\paragraph{The question.}
A model doped semiconductor holds electrons of density $n$ at zero temperature in one isotropic parabolic band. It has a mass of $m$ electron masses, a dielectric constant $\epsilon$ and a uniform neutralising background. There are $g$ equally filled spin states, and full polarisation, $g=1$, is imposed. How does the $G_0W_0$ self-energy of the occupied spin at the Fermi surface respond when $n$, $\epsilon$, $m$ or $g$ changes?

Lengths are in $a^*=\epsilon a_0/m$ and energies in $E^*=mE_h/\epsilon^2$, with $a_0$ the Bohr radius and $E_h$ the hartree. Then $\hbar=1$, $e_k=k^2/2$, $v=4\pi/q^2$ and $n=gk_F^3/6\pi^2=3/4\pi r_s^3$.

\paragraph{What is varied.}
One occupation $n_k$ of one spin changes, while all $e_k$ and the volume $V$ stay fixed. The time-ordered propagator obeys
\begin{equation}
G_0=\frac{n_k}{\omega-e_k-i0}+\frac{1-n_k}{\omega-e_k+i0},\qquad
\frac{\partial G_0}{\partial n_k}=2\pi i\,\delta(\omega-e_k).
\end{equation}
With the spin-summed bubble $\chi_0=-iG_0G_0$, the random-phase approximation (RPA) is
\begin{equation}\label{rpa}
E_{xc}=-\frac1{2V}\sum_{\mathbf{kq}\sigma}v\,n_kn_{k+q}
-\frac i2\sum_{\mathbf q}\int\frac{d\omega}{2\pi}\,[\ln(1-v\chi_0)+v\chi_0].
\end{equation}

\paragraph{Where the one half goes.}
The bracket varies by $-(W_0-v)\,\delta\chi_0$, with $W_0=v/(1-v\chi_0)$. Either line of the bubble can be differentiated:
$\partial\chi_0/\partial n_k=[G_0(\mathbf k+\mathbf q,e_k+\omega)+G_0(\mathbf k-\mathbf q,e_k-\omega)]/V$.
Since $W_0$ is even in $(\mathbf q,\omega)$, the two terms contribute equally, as do the two occupations in the exchange term. Hence
\begin{equation}\label{shell}
\begin{split}
\frac{\partial E_{xc}}{\partial n_k}
&=-\frac1V\sum_{\mathbf q}v\,n_{k+q}
+\frac iV\sum_{\mathbf q}\int\frac{d\omega}{2\pi}(W_0-v)\,G_0(\mathbf k+\mathbf q,e_k+\omega)\\
&=\Sigma_{G_0W_0}(\mathbf k,e_k).
\end{split}
\end{equation}
The delta function has put the frequency on the unperturbed shell.

\paragraph{Why a density derivative appears.}
Enlarging the Fermi sphere adds electrons at $k_F$. With $e_{xc}$ the energy per electron and $e_F=k_F^2/2$,
\begin{equation}\label{mu}
\Sigma_F\equiv\Sigma_{G_0W_0}(k_F,e_F)=\frac{d(ne_{xc})}{dn}
=e_{xc}-\frac{r_s}{3}\frac{de_{xc}}{dr_s}.
\end{equation}

\paragraph{Why polarisation is a density scaling.}
For the Fermi sphere, the contour in (\ref{rpa}) turns to $\omega=i\nu$ without crossing poles, as does that in (\ref{shell}) at $k=k_F$. Put $z=q/2k_F$ and $u=\nu/qk_F$. Then
\begin{equation}
x\equiv-v\chi_0=\frac{\lambda f}{z^2}>0,\quad
\lambda=\frac{g}{2\pi k_F},\quad
f=\frac1{4z}\int_{-1}^1\frac{(1-t^2)(t+z)}{(t+z)^2+u^2}\,dt,
\end{equation}
and integration over directions gives
\begin{equation}\label{energy}
e_{xc}=-\frac{3k_F}{4\pi}+\frac{6g}{\pi^3\lambda^2}\int_0^\infty\!dz\int_0^\infty\!du\,z^3[\ln(1+x)-x],
\end{equation}
\begin{equation}\label{direct}
\Sigma_F=-\frac{k_F}{\pi}-\frac{k_F}{\pi^2}\int_0^\infty\!dz\int_0^\infty\!du\,
\frac{x}{1+x}\ln\frac{(z+1)^2+u^2}{(z-1)^2+u^2}.
\end{equation}
The two terms of (\ref{direct}), exchange $\Sigma_x$ and correlation $\Sigma_c$, are both negative. Because $k_F=g/2\pi\lambda$, each is $g$ times a function of $\lambda\propto g^{4/3}r_s$. At any density, therefore,
\begin{equation}
\Sigma_F^{g=1}(r_s)=\tfrac12\,\Sigma_F^{g=2}(2^{-4/3}r_s).
\end{equation}

\paragraph{Where the high-density constant comes from.}
In (\ref{energy}), replace $f$ on $z<1$ by its $z\to0$ limit $R=1-u\arctan(1/u)$. As $\lambda\to0$, that $z$ integral becomes $\frac14(\lambda R)^2[\ln(\lambda R)-\frac12]$. Expanding the remainder to second order in $\lambda$ gives the correlation energy $g(a\ln\lambda+b)$, with
\begin{equation}
\begin{aligned}
a&=\frac{3}{2\pi^3}\int_0^\infty R^2\,du=\frac{1-\ln2}{2\pi^2},\\
b&=\frac{3}{2\pi^3}\int_0^\infty R^2(\ln R-\tfrac12)\,du-\frac{3D}{\pi^3}=-0.00762,\\
D&=\int_0^\infty\frac{dz}{z}\int_0^\infty du\,[f^2-R^2\theta(1-z)]=-0.0900,
\end{aligned}
\end{equation}
where $\theta$ is the unit step. Equation (\ref{mu}) multiplies exchange by $4/3$ and lowers the constant by $ga/3$:
\begin{equation}\label{high}
\Sigma_F=-\frac{k_F}{\pi}+g\left(a\ln\lambda+b-\frac a3\right)\qquad(\lambda\to0).
\end{equation}
In terms of $r_s$,
\begin{equation}
\begin{aligned}
\Sigma_F^{g=2}&=-0.611/r_s+0.0311\ln r_s-0.0815,\\
\Sigma_F^{g=1}&=-0.770/r_s+0.0155\ln r_s-0.0551.
\end{aligned}
\end{equation}

\paragraph{The response, by reasoning.}
In laboratory units, let a change multiply $gE^*\propto gm/\epsilon^2$ by $s$ and $\lambda\propto g^{4/3}m/\epsilon n^{1/3}$ by $\ell$. Starting from $g=1$, (\ref{high}) gives
\begin{equation}\label{response}
\Sigma_x'=\frac s\ell\,\Sigma_x,\qquad
\Sigma_c'=s\,(\Sigma_c+aE^*\ln\ell).
\end{equation}
At small $\lambda$ exchange, growing as $1/\lambda$, outweighs the logarithm, so $\Sigma_F'/\Sigma_F$ is close to $s/\ell$.
\begin{itemize}
\item Eightfold density doubles $k_F$. Thus $\Sigma_F$ falls to nearly twice its value, and correlation changes by $-aE^*\ln2$.
\item Doubling $\epsilon$ halves the interaction. Thus $\Sigma_F$ rises to about half its value.
\item Depolarising at fixed $n$ multiplies $k_F$ by $2^{-1/3}$, so $\Sigma_F$ rises by about $1-2^{-1/3}$ of its magnitude. Correlation, with its prefactor doubled, opposes the rise.
\item Doubling $m$, or filling the opposite spin to the same $k_F$, leaves exchange unchanged and doubles $x$. In (\ref{direct}), $x/(1+x)$ grows by a factor between 1 and 2. Both changes therefore lower $\Sigma_F$ by the same amount, less than $|\Sigma_c|$, at any density.
\end{itemize}

\paragraph{The response, by calculation.}
Take $n=0.001\,\mathrm{nm^{-3}}$ with the assumed model parameters $m=0.05$ and $\epsilon=15$. Then $E^*=6.05$ meV, $r_s=0.391$ and $\lambda=0.0257$. For the polarised model gas, (\ref{high}) gives $\Sigma_x=-11.91$ meV and $\Sigma_c=-0.42$ meV. Evaluating it again after each change gives the following shifts, in meV.

\begin{center}
\begin{tabular}{lccrrr}
Change & $s$ & $\ell$ & $\Delta\Sigma_x$ & $\Delta\Sigma_c$ & $\Sigma_F'/\Sigma_F$\\
\hline
$n\to8n$ & $1$ & $1/2$ & $-11.91$ & $-0.065$ & $1.971$\\
$\epsilon\to2\epsilon$ & $1/4$ & $1/2$ & $5.96$ & $0.300$ & $0.493$\\
$g\to2$, fixed $n$ & $2$ & $2^{4/3}$ & $2.46$ & $-0.248$ & $0.821$\\
$m\to2m$ & $2$ & $2$ & $0$ & $-0.291$ & $1.024$\\
$g\to2$, fixed $k_F$ & $2$ & $2$ & $0$ & $-0.291$ & $1.024$
\end{tabular}
\end{center}

The shifts have the predicted signs and agree with (\ref{response}). On depolarising, correlation cancels 10\% of the exchange shift, leaving a net rise of 2.21 meV.

The polarised gas with $m=0.05$ and $\epsilon=15$ is compared in the figure with the same gas after doubling $\epsilon$, depolarising or doubling $m$, with $\Sigma_F$ from (\ref{high}) plotted against $n$. Exchange dominates throughout, so every curve falls roughly as $-n^{1/3}$. Doubling $\epsilon$ about halves the magnitude of $\Sigma_F$ and depolarising reduces it less, while doubling $m$ acts only through correlation and lowers the curve slightly.

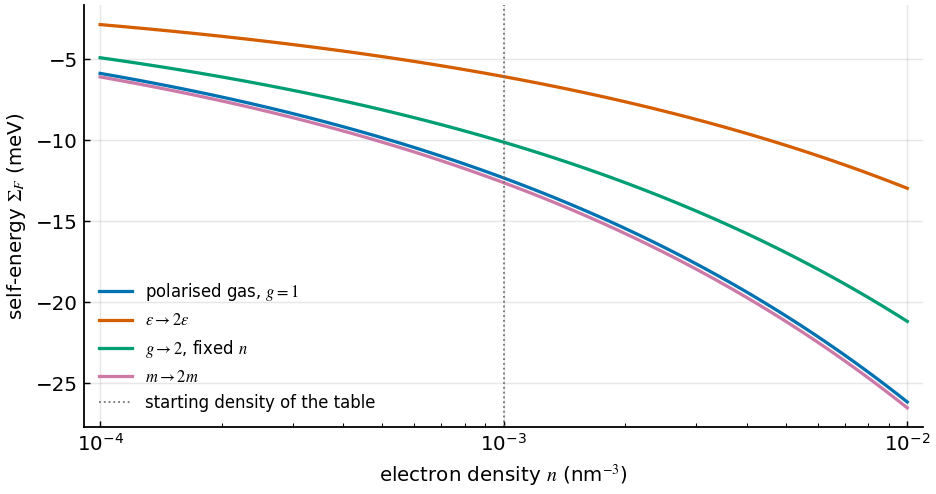

